**Oscillation of a ripple under a conserved surface catalyst**

**Result.** A surface grows along its normal at a speed v(θ) set by the local catalyst coverage θ alone, with v > 0 and v′ = dv/dθ > 0. The catalyst rides on the surface and is neither gained, lost nor diffusing. To first order in the ripple height and in the coverage deviation, a ripple of wavenumber k = 2π/λ oscillates without damping at angular frequency

ω = k √(V θ₀ v′),

where θ₀ is the mean coverage, V = v(θ₀), and v′ is taken at θ₀.

**Proof.** Write the height as Vt + η(x,t) and the coverage as θ₀ + φ(x,t).

1. The height rises at v√(1 + η_x²). To first order, η_t = v′φ.
2. An element moving along its normal expands at the relative rate v × curvature, with curvature counted positive on a crest. To first order this is −Vη_xx. The conserved catalyst is diluted at the same rate, and the sideways shift of the element alters φ only at second order. Hence φ_t = θ₀Vη_xx.
3. Together, η_tt = Vθ₀v′ η_xx. For η ∝ cos kx this is η_tt = −ω²η.

If the coverage is uniform at t = 0, then η_t = 0 there and η = a cos ωt cos kx. The surface is first flat at t₁ = π/(2ω), after a deposit of thickness D = Vt₁ = (λ/4)√(V/(θ₀v′)).

**Question.** A model gold film in a sulfite bath carries uniformly preadsorbed lead, assumed to be a conserved catalyst as above. The assumed growth law is v = u + bθ, with assumed values u = 0.2 nm/s and b = 2 nm/s. The ripple has λ = 400 nm and θ₀ = 0.2. How do t₁ and D respond to each of these changes, made singly?

- A: λ is halved.
- B: θ₀ is doubled.
- C: u and b are both doubled.
- D: the slope v′ changes from b to −b, with V and θ₀ kept.

**By reasoning.**

- A: At equal height, half the wavelength means four times the curvature, so the coverage responds four times as fast. ω² is quadrupled, and t₁ and D are halved.
- B: Twice the catalyst is concentrated or diluted, and V also rises. ω² therefore more than doubles, and t₁ falls. Because u > 0, V less than doubles, so V/θ₀ falls and D falls too.
- C: Every speed doubles, so the same sequence of shapes runs twice as fast. t₁ is halved and D is unchanged.
- D: Dilution now speeds up the crest. The ripple grows instead of flattening, and no t₁ exists.

**By calculation.** The unchanged film has V = 0.600 nm/s.

| Case | t₁ (s) | D (nm) |
|---|---|---|
| unchanged | 204 | 122 |
| A | 102 | 61.2 |
| B | 112 | 112 |
| C | 102 | 122 |

In B, ω is multiplied by √[2(u + 2bθ₀)/(u + bθ₀)] = 1.83.

In D, the equation becomes η_tt = +σ²η with σ = k√(Vθ₀b), equal to the former ω. Starting from uniform coverage, η = a cosh σt cos kx. At the time when the unchanged film is first flat, the linear theory gives a ripple amplified by cosh(π/2) = 2.51.

Whereas the ripple of the unchanged film and those of A, B and C pass through flatness and invert, the ripple of D grows from the start. The plot shows the height at x = 0, relative to its initial value a, against time from uniform coverage; apart from the change in each case, λ = 400 nm, θ₀ = 0.2, u = 0.2 nm/s and b = 2 nm/s. A and C share one curve, and B is flat only slightly later than they are.

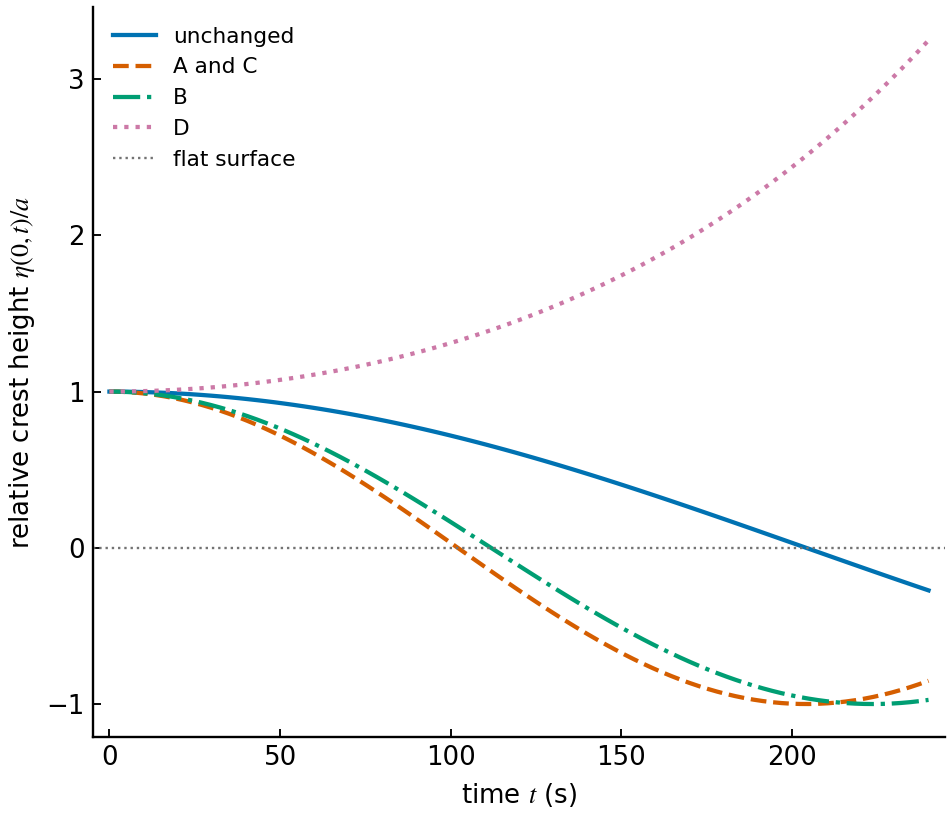

